Dear colleague,

A periodic cell of height $c$ = 15 Å turns your hBN monolayer into an infinite stack of layers. Cutting the Coulomb interaction at half the cell height restores the electrostatics of one isolated layer, provided its charge occupies no more than half the cell. I will show you this for two polarizable sheets, where the problem is a $2\times2$ matrix, and then for a general layer.

**The kernel**

I use Gaussian units and static fields, with the layer in vacuum and its normal along $z$. A sheet at $z=0$ with charge density $\sigma e^{iqx}$ and in-plane wave number $q>0$ produces, by Poisson's equation, the potential $\sigma\,w_{\rm iso}(z)\,e^{iqx}$, where

$$w_{\rm iso}(z)=\frac{2\pi}{q}\,e^{-q|z|}. \tag{1}$$

This is the in-plane Fourier transform of $1/r$. Set it to zero for $|z|>l$ and transform along $z$. With $K^2=q^2+K_z^2$,

$$\int_{-l}^{l}w_{\rm iso}(z)\,e^{-iK_zz}\,dz=\frac{4\pi}{K^2}\left[1+e^{-ql}\left(\frac{K_z}{q}\sin K_zl-\cos K_zl\right)\right].$$

The cell admits the wave numbers $K_z=2\pi n/c$ with integer $n$. For $l=c/2$ the sine vanishes at all of them, which leaves the truncated kernel

$$v_n=\frac{4\pi}{K^2}\left[1-e^{-ql}\cos K_zl\right]=\frac{4\pi}{K^2}\left[1-(-1)^n e^{-qc/2}\right]. \tag{2}$$

The potential that the cell assigns to a sheet of unit amplitude is

$$w(z)=\frac1c\sum_{n=-\infty}^{\infty}v_n\,e^{iK_zz}. \tag{3}$$

I call it $w_{\rm cut}$ when $v_n$ is given by (2), and $w_{\rm per}$ when $v_n$ is the uncut $4\pi/K^2$. Both are even and have period $c$.

For $qc\ll1$ the term $n=0$ of (2) becomes

$$v_0=\frac{4\pi}{q^2}\left(1-e^{-qc/2}\right)\simeq\frac{2\pi c}{q},$$

while the other terms stay finite. Its contribution to (3) is $2\pi/q$, the leading term of (1). The uncut kernel contributes $4\pi/(q^2c)$ instead, a different power of $q$.

**Summing the series**

By Poisson's summation formula, $w_{\rm per}$ is the potential of the sheet and all its images. These form geometric series, and for $0\le z\le c$

$$w_{\rm per}(z)=\frac{2\pi}{q}\sum_{m=-\infty}^{\infty}e^{-q|z-mc|}=\frac{2\pi}{q}\,\frac{\cosh[q(c/2-z)]}{\sinh(qc/2)}=w_{\rm iso}(z)+\frac{4\pi}{q}\,\frac{\cosh qz}{e^{qc}-1}. \tag{4}$$

Because $(-1)^n=e^{-iK_zc/2}$, the second term of (2) is a shifted copy of the first:

$$w_{\rm cut}(z)=w_{\rm per}(z)-e^{-qc/2}\,w_{\rm per}(z-c/2).$$

The cut thus adds a second stack, of opposite sign and weight $e^{-qc/2}$, halfway between the sheets of the first. For $0\le z\le c/2$ the shifted term contains $\cosh qz$, and

$$\cosh[q(c/2-z)]-e^{-qc/2}\cosh qz=e^{-qz}\sinh(qc/2).$$

Together with the symmetry $w(z)=w(c-z)$, this gives

$$w_{\rm cut}(z)=\frac{2\pi}{q}\begin{cases}e^{-qz}, & 0\le z\le c/2,\\ e^{-q(c-z)}, & c/2\le z\le c.\end{cases} \tag{5}$$

Up to a distance $c/2$ the second stack cancels the images exactly. Beyond it, the potential is that of the nearest image.

**Two polarizable sheets**

One sheet has no thickness, so two are the fewest that can test a condition on thickness. Put them at $z=\pm d/2$, with $0<d<c$. I assume that each acquires an in-plane dipole moment per area $(\alpha/2)E_x$, that neither polarizes along $z$, and that no charge passes between them. The polarizability $\alpha$ is a length, and I write $r_0=2\pi\alpha$.

If the total potential on sheet $j$ is $\phi_je^{iqx}$, its field is $E_x=-iq\phi_j$. Minus the divergence of the polarization is the induced charge, $\sigma_j=-(\alpha/2)q^2\phi_j$. Take an applied potential $\phi^{\rm ext}$ that is the same in every cell. Adding to it the potential of the induced charges gives

$$\left[\mathbf 1+\frac{r_0q^2}{4\pi}\begin{pmatrix}w(0)&w(d)\\ w(d)&w(0)\end{pmatrix}\right]\begin{pmatrix}\phi_1\\ \phi_2\end{pmatrix}=\begin{pmatrix}\phi_1^{\rm ext}\\ \phi_2^{\rm ext}\end{pmatrix}.$$

The eigenvectors are the even and odd patterns $(1,\pm1)$. Their eigenvalues are the dielectric functions, the ratios of applied to total potential:

$$\varepsilon_\pm=1+\frac{r_0q^2}{4\pi}\left[w(0)\pm w(d)\right]. \tag{6}$$

Inserting (1), (5) and (4) in turn,

$$\varepsilon_\pm^{\rm iso}=1+\frac{r_0q}{2}\left(1\pm e^{-qd}\right), \tag{7}$$

$$\varepsilon_\pm^{\rm cut}=1+\frac{r_0q}{2}\left(1\pm e^{-q\min(d,\,c-d)}\right), \tag{8}$$

$$\varepsilon_\pm^{\rm per}=\varepsilon_\pm^{\rm iso}+r_0q\,\frac{1\pm\cosh qd}{e^{qc}-1}. \tag{9}$$

For $d\le c/2$, (8) equals (7) at every $q>0$, and the cell height has dropped out. The image term of (9) falls as $e^{-qc}$ when the cell grows at fixed $q$ and $d$. At fixed $c$ it survives the limit $q\to0$ in the even mode: there $\varepsilon_+^{\rm iso}\to1$, whereas $\varepsilon_+^{\rm per}\to1+2r_0/c$.

**Numbers for your cell**

I assume $d$ = 3 Å and $r_0$ = 10 Å, so the following values belong to this model of an insulating monolayer and are not data for hBN.

| $q$ (1/Å) | $qc$ | $\varepsilon_+^{\rm iso}=\varepsilon_+^{\rm cut}$ | $\varepsilon_+^{\rm per}$ | excess from images (%) |
|---|---|---|---|---|
| 0.01 | 0.15 | 1.099 | 2.335 | 112.5 |
| 0.03 | 0.45 | 1.287 | 2.345 | 82.2 |
| 0.1 | 1.50 | 1.870 | 2.458 | 31.4 |
| 0.3 | 4.50 | 3.110 | 3.192 | 2.6 |

The excess is largest at the longest wavelength in the table, and as $q\to0$ the uncut cell gives 2.333 in place of 1.

You can check the closed form against the general kernel by putting (2) and (3) directly into (6). At $q$ = 0.1 1/Å, keeping $|n|\le$ 3, 30 and 300 gives $\varepsilon_+$ = 1.8463, 1.8679 and 1.8702, which approach the isolated value 1.8704.

To bring the relative excess down to $\eta$ by adding vacuum instead, you need, from (9),

$$c=\frac1q\ln\left[1+\frac{r_0q\,(1+\cosh qd)}{\eta\,\varepsilon_+^{\rm iso}}\right].$$

For $\eta$ = 1 % at $q$ = 0.01 1/Å this is 296 Å. With the cut, any cell of at least $2d$ = 6.0 Å gives the isolated result.

Now move the sheets to an assumed separation of 10 Å, more than half of your cell. By (8) they screen as though they were 5.0 Å apart. At $q$ = 0.1 1/Å the cut kernel then gives $\varepsilon_+$ = 1.803 in place of the isolated 1.684.

How far apart can the sheets be before the cut fails? The plot shows $\varepsilon_+$ from (7), (8) and (9) against $d$, at $q$ = 0.1 1/Å with $c$ = 15 Å and $r_0$ = 10 Å. The cut result coincides with the isolated one up to $d=c/2$ and then turns upward as the nearest image takes over, while the uncut result lies above both at every separation.

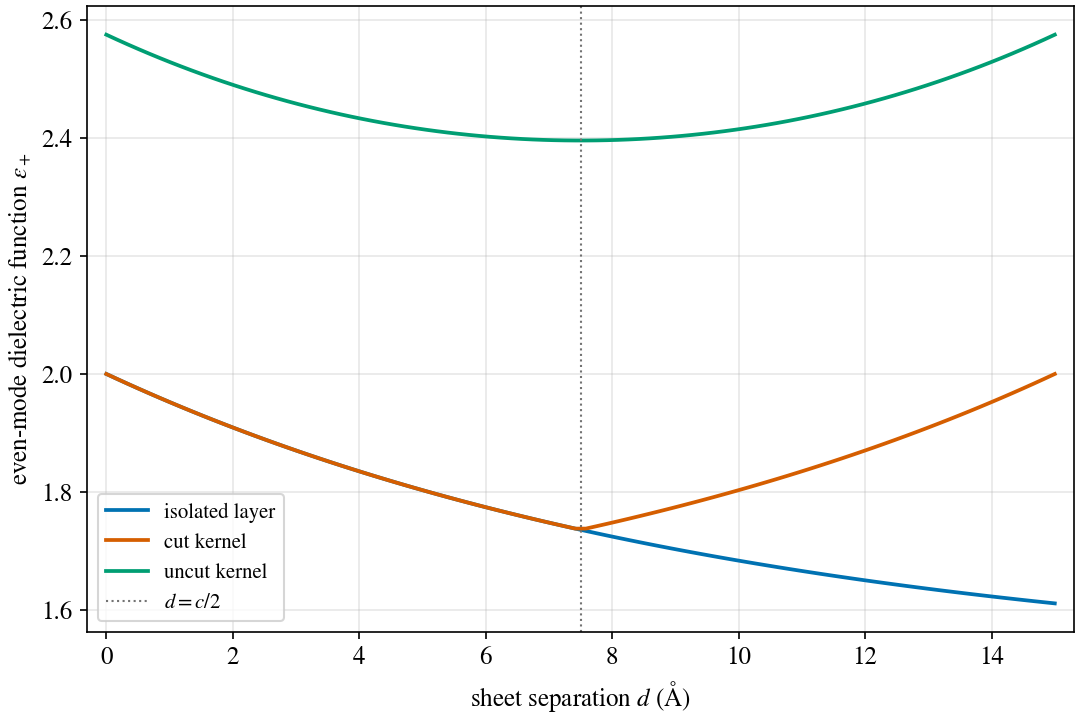

**The field of a longitudinal polar wave**

Impose a polarization $P_0e^{iqx}$ along $x$, shared equally between the sheets. Each carries the bare charge $-iqP_0/2$, whose potential $-(iqP_0/2)[w(0)+w(d)]$ is divided by $\varepsilon_+$. With (6), the field opposing the wave is

$$E_x=-\frac{P_0}{\alpha}\left(1-\frac1{\varepsilon_+}\right).$$

For the isolated layer, and for the cut kernel, it vanishes at small $q$ as $-2\pi qP_0$. In the uncut cell it tends to the constant $-4\pi P_0/(c+2r_0)$, so a longitudinal polar vibration keeps a restoring force that depends on the chosen cell height. For the model in the first row of the table, the uncut field is 6.37 times the isolated one.

**The general layer**

Let all charge, static and induced, lie within $|z|\le t/2$. Its potential is a superposition of sheet potentials. By (5), the cut kernel reproduces that potential wherever no source is farther than $c/2$ along $z$, hence throughout $|z|\le(c-t)/2$. This region contains the whole layer when

$$t\le c/2.$$

The self-consistent equations for the induced charge involve the potential at points inside the layer alone. For the same applied potential and the same response to the total potential, they are therefore identical for the cut cell and the isolated layer. In a crystalline layer the argument holds for each nonzero in-plane wave vector separately, with $q$ replaced by $K_\parallel=|\mathbf q+\mathbf G_\parallel|$, where $\mathbf G_\parallel$ is a reciprocal lattice vector of the plane.

The two sheets are the case $t=d$, and they show that the bound cannot be relaxed. For $c/2<d<c$, (7) and (8) differ by

$$\varepsilon_\pm^{\rm cut}-\varepsilon_\pm^{\rm iso}=\pm\frac{r_0q}{2}\left[e^{-q(c-d)}-e^{-qd}\right],$$

which is nonzero at every $q>0$.